**The first signal through a hollow copper waveguide: the Sommerfeld precursor in closed form**

**Student:** You want a Sommerfeld precursor in a hollow copper waveguide. A precursor needs dispersion, and the guide is filled with vacuum.

**Lecturer:** Then let us see whether the guide supplies the dispersion. My premises are these. The guide is rectangular, has width d in the x direction and occupies z > 0. The copper walls are modelled as perfect conductors, so the tangential electric field vanishes on them. In the plane z = 0 a source imposes a field along y with profile sin(πx/d). Inside, I try

E_y(x, z, t) = u(z, t) sin(πx/d), E_x = E_z = 0.

**Student:** Check the walls first.

**Lecturer:** At x = 0 and x = d the sine vanishes. On the other two walls E_y is the normal component, and the tangential ones are zero. The divergence is zero because nothing depends on y. What remains is the vacuum wave equation, in which two x derivatives give −(π/d)²:

∂²u/∂z² − (1/c²) ∂²u/∂t² = (ωc²/c²) u, with ωc = πc/d.

For a wave exp(ikz − iωt) this gives k² = (ω² − ωc²)/c². The effective index n = ck/ω is therefore

n = √(1 − ωc²/ω²) = 1 − ωc²/(2ω²) + terms of order ω⁻⁴.

A plasma with n² = 1 − ωp²/ω² has the same relation between k and ω. The cutoff ωc takes the place of ωp, and everything below carries over to that plasma by this replacement.

**Student:** Fine. What does the source do?

**Lecturer:** The guide is at rest before t = 0. From then on u(0, t) = E₀ sin(ωs t), where ωs is the angular frequency of the source. No wave comes in from the far end. Define the Laplace transform U(z, s) = ∫₀^∞ u e^(−st) dt, with s = −iω in the convention above. The transformed equation is

d²U/dz² = (s² + ωc²) U/c².

One solution grows with z and one decays. With nothing arriving from far away, I keep the decaying one. The source transforms to E₀ωs/(s² + ωs²), so

U(z, s) = E₀ ωs/(s² + ωs²) · exp[−(z/c) √(s² + ωc²)],

with the root that has a positive real part when Re s > 0.

**Student:** The phase velocity c/n exceeds c for ω > ωc. How do you know the signal doesn't arrive before t = z/c?

**Lecturer:** By factoring out the vacuum delay. For |s| > ωc, write the root as s W, where W = √(1 + ωc²/s²) is the principal root. The two agree for real positive s and hence throughout the part of the right half-plane with |s| > ωc. Multiplying and dividing by 1 + W gives

s W − s = s (W² − 1)/(1 + W) = ωc²/[s (1 + W)].

Now define the time behind the front and one rate:

τ = t − z/c, ξ = ωc² z/(2c).

The inverse transform becomes

u = (1/2πi) ∫ ds e^(sτ) · E₀ ωs/(s² + ωs²) · exp{−2ξ/[s (1 + W)]},

along a vertical line Re s = γ, with γ greater than both ωs and ωc.

For τ < 0, close the path with a large arc of radius R on the right. There |e^(sτ)| is at most e^(γτ). Since Re W ≥ 0, we have |1 + W| ≥ 1, so the last exponential stays bounded. The remaining factor falls as 1/R², while the arc length grows as R. The arc contributes nothing in the limit, and no singularity is enclosed. Hence u = 0 for τ < 0: the front moves at c.

**Student:** And for τ > 0 you close on the left, where the singularities are.

**Lecturer:** Yes. The same estimate removes the left arc. The singularities, including the cut of the root, all lie in the disc |s| ≤ max(ωs, ωc). Outside it the integrand is analytic and single-valued. I can therefore shrink the closed path to any circle, run counterclockwise, whose radius exceeds both ωs and ωc.

**Student:** Here is my main objection. You're about to insert the high-frequency index. But the source oscillates at ωs, and the expansion of n blows up at ω = 0. The integral knows about all frequencies.

**Lecturer:** The circle never has to visit low frequencies. For τ smaller than both 1/ωs and 1/ωc, choose its radius to be 1/τ. Set s = p/τ, so |p| = 1, and introduce three pure numbers:

α = ωc τ, β = ωs τ, X = ξτ.

Then ds = dp/τ and ωs/(s² + ωs²) = ωs τ²/(p² + β²). So far without approximation,

u = E₀ β (1/2πi) ∮ dp exp{p − 2X/[p (1 + W)]}/(p² + β²), W = √(1 + α²/p²).

Close behind the front, α and β are small. But X contains z and need not be small. That is the regime I want: α and β tend to zero while X stays in a bounded interval.

**Student:** Show me that the replacement is controlled on the whole circle.

**Lecturer:** For the exponent, compare 1/(1 + W) with 1/2:

|1/(1 + W) − 1/2| = |1 − W|/(2|1 + W|) = α²/(2|1 + W|²) ≤ α²/2.

So the exponent differs from p − X/p by at most Xα². For the denominator, 1/(p² + β²) differs from 1/p² by at most β²/(1 − β²). Both bounds tend to zero uniformly on the circle, so the limit may be taken under the integral:

u/(E₀β) → I(X) = (1/2πi) ∮ dp p⁻² exp(p − X/p).

**Student:** Where did the high-frequency index enter?

**Lecturer:** In the term −X/p = −ξ/s. Put n = 1 − ωc²/(2ω²) into the phase factor:

i(ωnz/c − ωt) = −iωτ − iξ/ω = sτ − ξ/s.

It is the same exponent. The circle has |s| = 1/τ, and that is why small τ calls for the index at high frequency.

**Student:** Now evaluate I(X). There is an essential singularity at p = 0.

**Lecturer:** We stay on the circle, where the series of exp(−X/p) converges uniformly. Integrate it term by term:

I(X) = Σ (−X)^m/m! · (1/2πi) ∮ dp e^p p^(−m−2), m = 0, 1, 2, …

The contour integral picks out the coefficient of p^(m+1) in e^p, which is 1/(m+1)!. Thus

I(X) = Σ (−X)^m/[m! (m+1)!].

The Bessel series is J₁(x) = Σ (−1)^m (x/2)^(2m+1)/[m! (m+1)!]. With x = 2√X it equals √X times our sum. So I(X) = J₁(2√X)/√X. Restoring β = ωs τ and X = ξτ,

**u ≈ E₀ ωs √(τ/ξ) J₁(2√(ξτ)), for τ > 0.**

The premises of the approximation are ωs τ → 0 and ωc τ → 0 with ξτ bounded.

**Student:** Try the very start. I'd expect the field to begin as the source did.

**Lecturer:** It does. As X → 0, the m = 0 term gives I = 1 and u ≈ E₀ ωs τ. This is the initial slope of E₀ sin(ωs τ). The next term, −X/2, bends the curve down, and its rate is set by ξ.

**Student:** You also promised an instantaneous frequency. A Bessel function isn't a cosine.

**Lecturer:** For large argument it approaches one with a slowly varying amplitude: J₁(x) ≈ √(2/(πx)) cos(x − 3π/4). So take X fixed at a large value, and α and β small as before. The phase is 2√(ξτ) minus a constant, and its time derivative at fixed z is

ω_inst = d[2√(ξτ)]/dτ = √(ξ/τ).

The frequency falls as τ grows. In our pure numbers, ω_inst/ωs = √X/β and ω_inst/ωc = √X/α. Both ratios are large in this regime.

**Student:** A source at ωs delivering a frequency far above ωs? The guide is linear. It can't create frequencies.

**Lecturer:** It doesn't. The sine is switched on with a kink at t = 0: its slope jumps from 0 to E₀ωs. The source transform E₀ωs/(s² + ωs²) therefore has a tail E₀ωs/s² at large |s|. The guide sorts that tail by travel time. You can verify the sorting from the group velocity:

v_g = dω/dk = c √(1 − ωc²/ω²).

A group at ω > ωc reaches z with a delay behind the front of

τ = z/v_g − z/c = (z/c)[1/√(1 − ωc²/ω²) − 1] ≈ ωc² z/(2cω²) = ξ/ω²

for ω much larger than ωc. Solving for ω gives √(ξ/τ) again.

**Student:** Then give me numbers. When is the first crest, and how high is it?

**Lecturer:** With x = 2√(ξτ) we have √(τ/ξ) = x/(2ξ), so the closed form reads

u = (E₀ ωs/2ξ) x J₁(x).

The derivative of x J₁(x) is x J₀(x). Starting from x = 0, it stays positive up to the first zero of J₀, at x₀ = 2.405. The first crest therefore has

τ₀ = x₀²/(4ξ), u₀/E₀ = (ωs/2ξ) x₀ J₁(x₀).

Take a model copper guide with an assumed width d = 20 mm. Let the source frequency be 10 GHz and the observation point z = 1 m. The cutoff frequency is ωc/(2π) = c/(2d) = 7.49 GHz, below the source frequency. The rate is ξ = 3.70 × 10¹² s⁻¹.

The front arrives at z/c = 3.34 ns. The first crest follows it by τ₀ = 0.391 ps, and its height is 1.06 percent of E₀.

**Student:** Are α and β small enough there?

**Lecturer:** At the crest α = 0.0184, β = 0.0246 and X = 1.45. We can also evaluate the circle integral numerically before any approximation. It differs from the closed form by 0.015 percent at this instant.

**Student:** And the frequency? I'd rather count zeros than trust an asymptotic phase.

**Lecturer:** Count them, then. The first two positive zeros of J₁ are x₁ = 3.832 and x₂ = 7.016. In the closed form they fall at τ₁ = 0.992 ps and τ₂ = 3.33 ps. The half-cycle between them lasts

τ₂ − τ₁ = (x₂ − x₁)(x₂ + x₁)/(4ξ) = 2.33 ps,

which corresponds to a frequency 1/[2(τ₂ − τ₁)] = 214 GHz.

The time τ behind the front runs along the horizontal axis of the plot, which shows u/E₀ from the closed form with d = 20 mm, a source frequency of 10 GHz and z = 1 m held fixed. After the crest at τ₀ the field crosses zero at τ₁ and again at τ₂. The swing between these zeros is longer and larger than the first one.

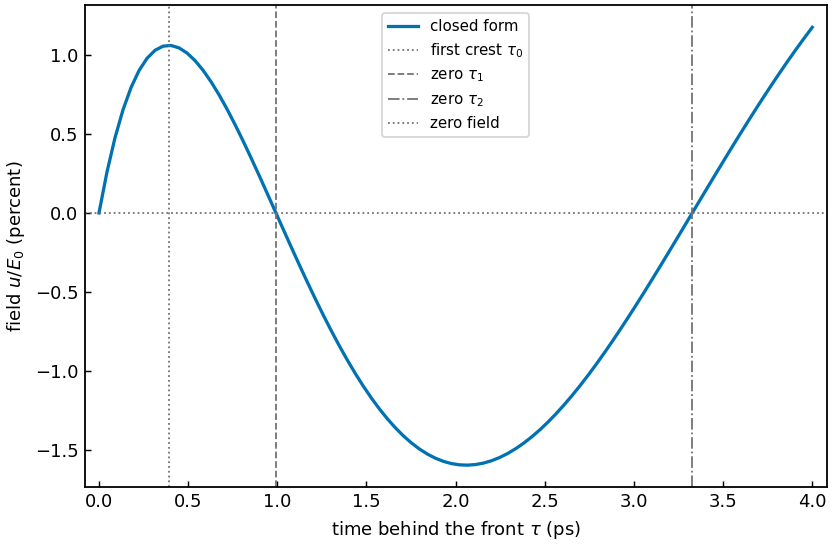

For the formula, use the mean argument x̄ = (x₁ + x₂)/2. There √(ξ/τ) = 2ξ/x̄, and division by 2π gives 217 GHz.

**Student:** The two aren't equal.

**Lecturer:** Their ratio is π/(x₂ − x₁), as the expression for τ₂ − τ₁ shows. The cosine has zeros spaced by π, whereas these two are 3.184 apart. Both counts lie far above the 10 GHz of the source: in this model the field just behind the front oscillates at a frequency set by ξ and τ, while ωs sets its height.